# Resistance and current imbalance of a nanowire stack: four changes

## Question

A model germanium stack has $N=4$ equal wires, each of resistance $R_f$. The source epitaxy joins neighbouring wires through $N-1$ vertical links, each of resistance $R_b$. Current enters at the top source node, and the drain is an equipotential. Let $R$ be the resistance from that node to the drain, and $\eta$ the ratio of the weakest to the strongest wire current.

Which way, and how far, do $R$ and $\eta$ move after each change?

- **A.** The epitaxy resistivity doubles.
- **B.** The gate overdrive doubles.
- **C.** The number of wires doubles.
- **D.** A strap of zero resistance joins the top and bottom source nodes.

## Model

We take the limit of small drain bias, with mobility $\mu$ and gate capacitance per length $C_g$ independent of the overdrive $V_{ov}$:

$$R_f=\frac{L}{\mu C_gV_{ov}},\qquad R_b=\frac{\rho p}{S}.$$

All parameters are assumed, so the results belong to the model. The wires have length $L=$ 20 nm, $\mu=$ 200 cm²/(V s), $C_g=$ 500 pF/m and $V_{ov}=$ 0.4 V. The epitaxy has resistivity $\rho=$ 10⁻⁵ Ω m and cross-section $S=$ 400 nm², and the vertical pitch is $p=$ 20 nm. Then $R_f=$ 5000 Ω, $R_b=$ 500 Ω and $x=R_b/R_f=$ 0.10.

## The ladder result

Number the source nodes $k=1,\dots,N$ from the top, and measure their potentials $V_k$ from the drain. Kirchhoff's current law for $k\ge2$ reads

$$V_{k-1}-2V_k+V_{k+1}=xV_k,$$

where $V_{N+1}=V_N$ expresses that no link leaves the bottom node downward. The solution is

$$V_k\propto\cosh[(N+\tfrac12-k)t],\qquad 2\sinh(t/2)=\sqrt{x}.$$

The wire currents $I_k=V_k/R_f$ decrease downward. Their sum $I$ telescopes, because $2\sinh(t/2)\cosh[(j-\tfrac12)t]=\sinh(jt)-\sinh[(j-1)t]$. With $R=V_1/I$ and $\eta=I_N/I_1$,

$$R=2R_f\,\frac{\sinh(t/2)\cosh[(N-\frac12)t]}{\sinh(Nt)},\qquad \eta=\frac{\cosh(t/2)}{\cosh[(N-\frac12)t]}.\tag{1}$$

For $N>1$, $\eta$ falls as $t$ or $N$ grows. The unchanged stack has $R_0=$ 1631 Ω and $\eta_0=$ 0.606.

The link below node $k$ carries $I\sinh[(N-k)t]/\sinh(Nt)$, so the links dissipate a fraction

$$f=\frac{R_b}{R}\sum_{k=1}^{N-1}\frac{\sinh^2[(N-k)t]}{\sinh^2(Nt)}$$

of the power. For the unchanged stack this is 20.4 %.

## Prediction by reasoning

Two bounds give the sizes. By Thomson's principle, the actual currents in an ohmic network minimise the dissipation among all current-conserving distributions with the same total. Using the old currents as a trial distribution for new resistances (primed) gives

$$\frac{R'}{R_0}\le(1-f)\frac{R_f'}{R_f}+f\,\frac{R_b'}{R_b}.\tag{2}$$

Each wire carries at least $I_N$, so the link below node $k$ carries at least $(N-k)I_N$. Adding the voltage drops along the links gives

$$\eta\le\frac{1}{1+xN(N-1)/2}.\tag{3}$$

**A. Doubled resistivity.** $R_b$ doubles. By Rayleigh's monotonicity law $R$ rises, and by (2) its relative rise is at most $f$. Since $x$ doubles, $\eta$ falls. Giving the drain an identical ladder, contacted at the top, has the same effect: facing source and drain links carry equal currents, so their resistances add.

**B. Doubled overdrive.** $R_f$ halves, and by (2) $R$ falls by at least the fraction $(1-f)/2$. This network is that of A with every resistance halved. It therefore has half the resistance of A and the same $\eta$: better channels worsen the imbalance, and $R$ falls by less than half.

**C. Eight wires.** Added paths lower $R$, while $\eta$ falls. The resistance stays above that of an infinite ladder, which is unchanged by one more rung: $1/R_\infty=1/R_f+1/(R_b+R_\infty)$. With $r=R_\infty/R_f$,

$$r^2+xr-x=0,\qquad r=1-e^{-t}.\tag{4}$$

The floor is $R_\infty=$ 1351 Ω.

**D. Strap.** By symmetry the middle link carries no current, leaving two ladders with $N=2$ in parallel. A trial distribution with $I/4$ in each wire gives $R\le R_f/4+R_b/8$, which is below $R_0$. The inner wires are now the weakest. For $N=2$, (3) is an equality, so $\eta$ rises to $1/(1+x)$.

## Calculation

We evaluate (1) with the changed parameters. For D we set $N=2$ and halve the resistance.

| Change | Predicted change of $R$ (%) | Calculated change (%) | $R$ (Ω) | Predicted $\eta$ | Calculated $\eta$ |
|---|---|---|---|---|---|
| A | rise of at most 20.4 | +18.1 | 1927 | ≤ 0.455 | 0.415 |
| B | fall of at least 39.8 | -40.9 | 964 | ≤ 0.455 | 0.415 |
| C | fall of at most 17.2 | -15.9 | 1372 | ≤ 0.263 | 0.189 |
| D | fall of at least 19.5 | -19.7 | 1310 | 0.909 | 0.909 |

Doubling the overdrive lowers $R$ most. Of the four changes, the strap alone both lowers $R$ and evens out the currents.

The strapped stack has $R/R_f=(1+x)/(4+2x)$. Inserting this for $r$ makes the quadratic in (4) negative when $2x^3+9x^2+10x>1$, that is, for $x$ above 0.0922. The model lies above this threshold, so its four strapped wires have a lower resistance than any number of wires fed from the top alone.

The plot below shows $R/R_f$ against $x$ for four, eight and infinitely many wires fed from the top, and for the four strapped wires. At small $x$ adding wires lowers $R$ more than the strap does, but as $x$ grows the eight-wire curve merges with the floor set by the infinite ladder. The strapped curve rises much more slowly and passes below that floor at $x=$ 0.0922, just short of the model's $x=$ 0.10.

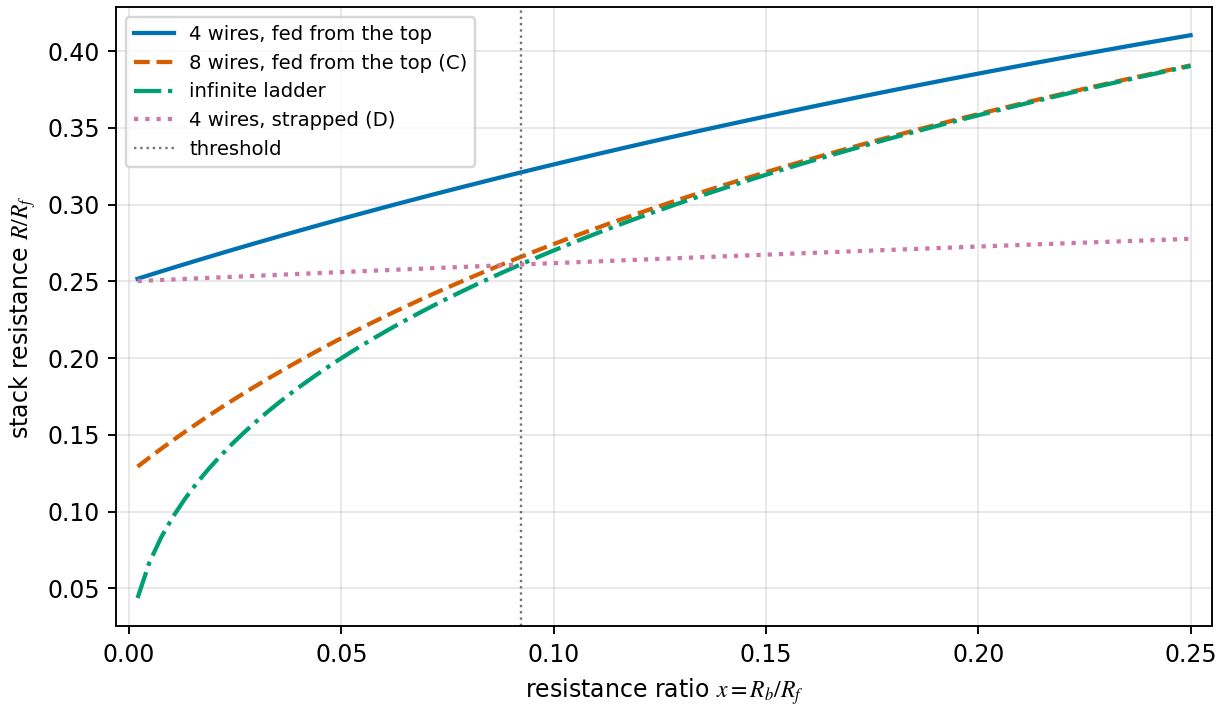

